# Why every Brillouin zone has the same volume, and what that says about a lead pad

Dear colleague,

The $n$th Brillouin zone is the set of wave vectors that have the origin as their $n$th nearest reciprocal-lattice point. The six problems below show that each zone has volume $(2\pi)^3/\Omega$, where $\Omega$ is the volume of the primitive cell, and that the extended, reduced and repeated schemes describe the same states. The last one counts the electrons in a contact pad of fcc Pb.

**Conventions.** Reciprocal vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$ for every lattice vector $\mathbf R$. The cubic lattice constant is $a$. Scaled vectors are $\mathbf p=a\mathbf k/2\pi=(x,y,z)$ and $\mathbf g=a\mathbf G/2\pi$. Volumes in $\mathbf p$ space are therefore in units of $(2\pi/a)^3$.

## Problem 1. The reciprocal cell

*Find the reciprocal lattice of the fcc lattice and the volume of its primitive cell.*

**Solution.** Take the primitive vectors $\mathbf a_1=\tfrac a2(0,1,1)$, $\mathbf a_2=\tfrac a2(1,0,1)$, $\mathbf a_3=\tfrac a2(1,1,0)$. Their determinant gives $\Omega=a^3/4$. The conditions $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ are solved by

$$\mathbf b_1=\tfrac{2\pi}{a}(-1,1,1),\quad \mathbf b_2=\tfrac{2\pi}{a}(1,-1,1),\quad \mathbf b_3=\tfrac{2\pi}{a}(1,1,-1).$$

The determinant of these three vectors is $4(2\pi/a)^3=(2\pi)^3/\Omega$. In scaled units the cell has volume 4.

The components of $m_1\mathbf b_1+m_2\mathbf b_2+m_3\mathbf b_3$, divided by $2\pi/a$, differ from one another by even integers. Conversely, a triple $(g_1,g_2,g_3)$ of equal parity gives the integers $m_1=(g_2+g_3)/2$ and its cyclic partners. The points $\mathbf g$ are thus the integer triples that are all even or all odd.

## Problem 2. From distances to Bragg planes

*Show that the zone number of $\mathbf k$ is one plus the number of Bragg planes crossed on the straight way from the origin to $\mathbf k$, if $\mathbf k$ lies on no such plane.*

**Solution.** Give each reciprocal-lattice point the score

$$s(\mathbf G)=\mathbf k\cdot\mathbf G-\tfrac12G^2=\tfrac12\left(|\mathbf k|^2-|\mathbf k-\mathbf G|^2\right).$$

A larger score means a nearer point, and the origin has score zero. A point $\mathbf G\neq0$ is nearer to $\mathbf k$ than the origin is when $\mathbf k\cdot\mathbf G>G^2/2$.

The Bragg plane of $\mathbf G$ is $\mathbf k\cdot\mathbf G=G^2/2$. The path $t\mathbf k$ with $0<t<1$ meets it when $t=G^2/(2\mathbf k\cdot\mathbf G)$ lies between 0 and 1, which is the same inequality. Each crossed plane therefore stands for one point nearer than the origin, and $n-1$ crossed planes put $\mathbf k$ in zone $n$.

On a Bragg plane two distances are equal, so a rule for ties is needed. Let $\mathbf d=(1,\sqrt2,\sqrt3)$. Since $1,\sqrt2,\sqrt3$ are linearly independent over the rational numbers, $\mathbf d\cdot\mathbf g\neq0$ for every $\mathbf g\neq0$. Of two equally distant points, the one with the larger $\mathbf d\cdot\mathbf g$ ranks first. Now every $\mathbf k$ belongs to one zone. The rule moves points on planes, which have no volume.

## Problem 3. The pieces tile, and the volumes are equal

*Let $Z_n$ be the $n$th zone. Show that every $\mathbf k$ has exactly one translate $\mathbf k-\mathbf G$ in $Z_n$, and deduce the volume of $Z_n$.*

**Solution.** Finitely many lattice points lie within any given distance of $\mathbf k$, so they can be ranked as $\mathbf G_1(\mathbf k),\mathbf G_2(\mathbf k),\dots$ Distances and the tie rule depend on differences of vectors alone. Shifting $\mathbf k$ and all lattice points by the same reciprocal vector therefore keeps every rank.

*Existence.* Shift by $-\mathbf G_n(\mathbf k)$. The $n$th point moves to the origin, so the origin has rank $n$ as seen from $\mathbf k-\mathbf G_n(\mathbf k)$. This translate lies in $Z_n$.

*Uniqueness.* If $\mathbf k-\mathbf G$ lies in $Z_n$, the origin has rank $n$ as seen from there. Shifting back by $\mathbf G$ gives $\mathbf G$ rank $n$ as seen from $\mathbf k$, hence $\mathbf G=\mathbf G_n(\mathbf k)$.

The translates $Z_n-\mathbf G$ thus cover all of $\mathbf k$ space without overlap. Let $C$ be any primitive cell of the reciprocal lattice. Cutting $Z_n$ along the translates of $C$ and moving the pieces back gives

$$|Z_n|=\sum_{\mathbf G}\left|Z_n\cap(C+\mathbf G)\right|=\sum_{\mathbf G}\left|(Z_n-\mathbf G)\cap C\right|=|C|=\frac{(2\pi)^3}{\Omega}.$$

For $n=1$ the same argument shows that $Z_1$ is itself a primitive cell. With $C=Z_1$ the moved pieces of $Z_n$ tile the first zone once.

*One point followed through four zones.* Take $\mathbf p=(3,2,1)/10$ in the fcc case. The origin scores 0, and the next scores are $-9/10$, $-11/10$ and $-13/10$, in scaled units. The other points of types $(1,1,1)$ and $(2,0,0)$ score at most $-7/5$. All remaining points have $|\mathbf g|\ge2\sqrt2$ and score at most $|\mathbf g|(|\mathbf p|-|\mathbf g|/2)<-2$. The first four ranks and translates are:

| $n$ | $\mathbf g_n$ | translate in $Z_n$ | its squared length |
|---|---|---|---|
| 1 | $(0,0,0)$ | $(3,2,1)/10$ | 0.14 |
| 2 | $(1,1,1)$ | $(-7,-8,-9)/10$ | 1.94 |
| 3 | $(1,1,-1)$ | $(-7,-8,11)/10$ | 2.34 |
| 4 | $(1,-1,1)$ | $(-7,12,-9)/10$ | 2.74 |

## Problem 4. The first two fcc zones measured by hand

*Find the volumes of the first two fcc zones from their bounding planes, without using Problem 3.*

**Solution.** Permutations and sign changes of the components form 48 operations that map the reciprocal lattice to itself. It suffices to study the wedge $x\ge y\ge z\ge0$ and multiply by 48. Points on planes are left out, since they carry no volume.

Three planes matter here:

- $(2,0,0)$ is crossed when $x>1$.
- $(1,1,1)$ is crossed when $x+y+z>\tfrac32$.
- $(1,1,-1)$ is crossed when $x+y-z>\tfrac32$, and then $(1,1,1)$ is crossed too.

*Case $x<1$.* The score is a sum of terms $g_ip_i-g_i^2/2$. For a nonzero even $g_i$ the term is negative, so no even point beats the origin. For odd $g_i$ the term is largest at $g_i=1$. Any other odd choice lowers it by at least the smaller of $2p_i$ and $4-2p_i$, which is at least $2z$. Every odd point other than $(1,1,1)$ thus scores at most $x+y-z-\tfrac32$. The zone is the first if $x+y+z<\tfrac32$. It is the second if $x+y+z>\tfrac32$ but $x+y-z<\tfrac32$. Otherwise two planes at least are crossed.

*Case $x>1$.* If $x+y+z>\tfrac32$, two planes at least are crossed. If $x+y+z<\tfrac32$, then $x<\tfrac32$ and the best odd point $(1,1,1)$ has a negative score. Among even points, the first component contributes at most $2x-2<1$, while a nonzero second or third component costs more than 1. A positive score then requires $(2,0,0)$, so one plane is crossed and the zone is the second.

Now the volumes in the wedge. The tetrahedron $x+y+z<\tfrac32$ has volume $3/32$. Its tip beyond $x=1$ has volume

$$\int_1^{3/2}\tfrac14\left(\tfrac32-x\right)^2dx=\tfrac1{96}.$$

The first zone is the tetrahedron without the tip, with total volume $48\left(\tfrac3{32}-\tfrac1{96}\right)=4$.

The first two zones together consist of the part with $x<1$, which has volume $1/6$ less a notch where $x+y-z>\tfrac32$, and of the tip. The notch has volume

$$\int_{3/4}^{1}\tfrac12\left(2x-\tfrac32\right)^2dx=\tfrac1{96}.$$

Tip and notch cancel, and the total is $48\cdot\tfrac16=8$. The second zone therefore has volume $8-4=4$, equal to the first.

## Problem 5. Three schemes, one set of states

*An electron moves in a local potential $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$. Show that the three zone schemes describe the same states, and count the states per zone in a finite crystal.*

**Solution.** By Bloch's theorem write $\psi=\sum_{\mathbf G}c_{\mathbf G}e^{i(\mathbf k-\mathbf G)\cdot\mathbf r}$. With electron mass $m$, the Schrödinger equation becomes

$$\frac{\hbar^2|\mathbf k-\mathbf G|^2}{2m}\,c_{\mathbf G}+\sum_{\mathbf G'}V_{\mathbf G'-\mathbf G}\,c_{\mathbf G'}=E\,c_{\mathbf G}.$$

Replacing $\mathbf k$ by $\mathbf k+\mathbf G_0$ uses the same plane waves under new labels. The energies $E_1(\mathbf k)\le E_2(\mathbf k)\le\dots$, counted with multiplicity, therefore satisfy $E_n(\mathbf k+\mathbf G_0)=E_n(\mathbf k)$. At a degeneracy, choose one orthonormal set of states and use it at all equivalent $\mathbf k$. Then the labels $(n,\mathbf k)$ and $(n,\mathbf k+\mathbf G_0)$ mean one state.

- **Reduced scheme:** all bands $n$, with $\mathbf k$ in $Z_1$. Each state appears once.
- **Extended scheme:** band $n$ is drawn in $Z_n$. By Problem 3 each $\mathbf q$ in $Z_1$ has one partner in $Z_n$, so each state again appears once.
- **Repeated scheme:** all bands at all $\mathbf k$. Each state recurs at every $\mathbf k+\mathbf G$, and restriction to one primitive cell leaves one copy.

For $V=0$ the $n$th energy at $\mathbf k$ is $\hbar^2|\mathbf k-\mathbf G_n(\mathbf k)|^2/2m$. In $Z_n$ the $n$th point is the origin, and the extended scheme shows the single parabola $\hbar^2k^2/2m$. The squared lengths in the table of Problem 3 are the first four energies at that $\mathbf p$, in units of $\hbar^2(2\pi/a)^2/2m$.

*Counting.* Let the crystal have $N$ primitive cells and periodic boundary conditions along lattice vectors. The allowed $\mathbf k$ form a lattice with cell volume $(2\pi)^3/(N\Omega)$ that contains all $\mathbf G$. They fall into $N$ classes under translation by $\mathbf G$. Each class has one member in each zone, so every zone holds $N$ allowed $\mathbf k$, or $2N$ electrons with spin.

## Problem 6. Four electrons per atom in fcc Pb

*A contact pad of fcc Pb measures 100 nm by 100 nm by 20 nm. Treat it as a free-electron model at zero temperature, with one atom per primitive cell, four electrons per atom, periodic boundary conditions and an assumed lattice constant of 0.5 nm. Which zones are occupied, and how far?*

**Solution.** *States per zone.* The model pad has $N=V_{\rm pad}/\Omega$ = 6.40 × 10⁶ cells, where $V_{\rm pad}$ is its volume. That is also the number of allowed $\mathbf k$ in each zone. The $4N$ electrons need $2N$ wave vectors, the content of two full zones.

*Fermi sphere.* For a large crystal the occupied points fill a sphere of scaled volume $2\cdot4=8$. Its scaled radius is

$$p_F=\left(\frac6\pi\right)^{1/3},$$

which is 1.241, or $k_F$ = 15.6 nm$^{-1}$ in the model.

*The first zone is full.* In the wedge, points of $Z_1$ with $x<\tfrac12$ have $|\mathbf p|^2<\tfrac34$. For $\tfrac12\le x\le1$ we have $|\mathbf p|^2\le x^2+(y+z)^2\le x^2+(\tfrac32-x)^2\le\tfrac54$. The farthest reach $\sqrt5/2$ = 1.118 is smaller than $p_F$.

*The fifth and higher zones are empty.* Since $p_F<\sqrt2$, a crossed plane inside the sphere must have $|\mathbf g|<2\sqrt2$. That leaves the 8 points of type $(1,1,1)$ and the 6 of type $(2,0,0)$. In the wedge, crossing $(0,2,0)$ needs $x\ge y>1$, hence $|\mathbf p|>\sqrt2$. Crossing $(1,-1,1)$, or any of the type other than $(1,1,1)$ and $(1,1,-1)$, needs $|\mathbf p|>\tfrac32$. At most three planes are crossed: $(1,1,1)$, $(1,1,-1)$ and $(2,0,0)$.

*Filling.* Let $v_n$ be the scaled occupied volume in $Z_n$. Then $v_1=4$ and $v_2+v_3+v_4=4$. A plane at distance $\delta$ from the centre cuts off a spherical cap of volume

$$c(\delta)=\tfrac\pi3(p_F-\delta)^2(2p_F+\delta).$$

Adding all caps counts each point once per crossed plane:

$$v_2+2v_3+3v_4=8\,c(\sqrt3/2)+6\,c(1)\equiv S.$$

Subtracting the two sums gives $v_3+2v_4=S-4$. In the fourth zone all three planes are crossed, so $x>1$ and $x+y-z>\tfrac32$. Integrating over $y$ first,

$$v_4=48\int_0^{z_m}\!dz\int_1^{x_m(z)}\!dx\left[\sqrt{p_F^2-x^2-z^2}+x-z-\tfrac32\right],$$

$$x_m=\tfrac12\left[\tfrac32+z+\sqrt{2(p_F^2-z^2)-(\tfrac32+z)^2}\right],\qquad z_m=\tfrac14\left[\sqrt{8p_F^2-9}-1\right].$$

These limits are where the bracket vanishes and where $x_m=1$. Dividing each $v_n$ by 4 gives the filled fraction, and two spins per $\mathbf k$ give the electrons per atom:

| Zone | Filled fraction | Electrons per atom |
|---|---|---|
| 1 | 1 | 2 |
| 2 | 0.731 | 1.46 |
| 3 | 0.238 | 0.475 |
| 4 | 0.0317 | 0.0634 |

Because all zones have equal volume, the empty states of the second zone match the occupied states of the third and fourth:

$$4-v_2=v_3+v_4.$$

In the model this is 0.539 holes per atom, or 17.2 nm$^{-3}$, balanced by as many electrons in the two higher zones. The fractions do not depend on the assumed $a$; the density does.

In the reduced scheme the same sphere becomes one full band, a second band with holes, and third and fourth bands with electrons. In the repeated scheme these pieces recur around every $\mathbf G$. For a periodic potential that changes the bands, the filled fractions of all bands still add up to 2, since each band still holds $N$ wave vectors and the pad still has $4N$ electrons.

Folding the free-electron parabola into the reduced scheme gives, for $V=0$, the four lowest bands plotted here from the centre of the first zone to its corner at $\mathbf p=(1,\tfrac12,0)$, with the Fermi level $p_F^2$ = 1.54 for four electrons per atom. The first band lies below this level all the way. The second and third coincide on this line, and they and the fourth are empty near the centre but drop below the Fermi level towards the corner, where all four meet.

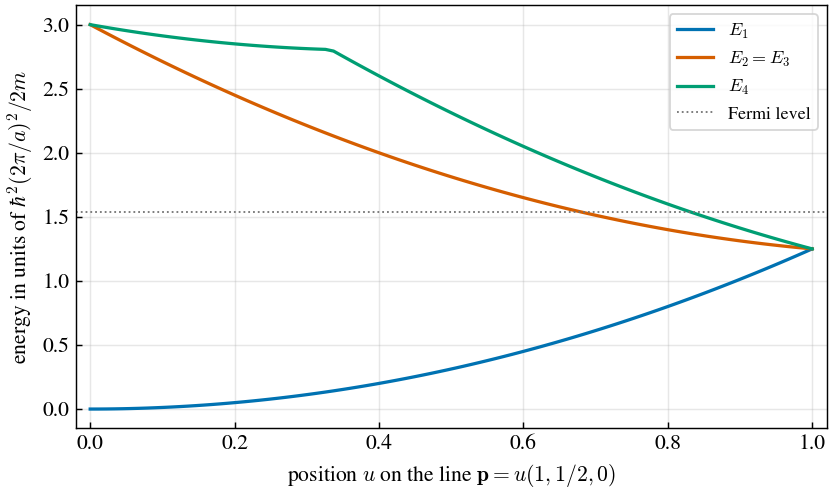

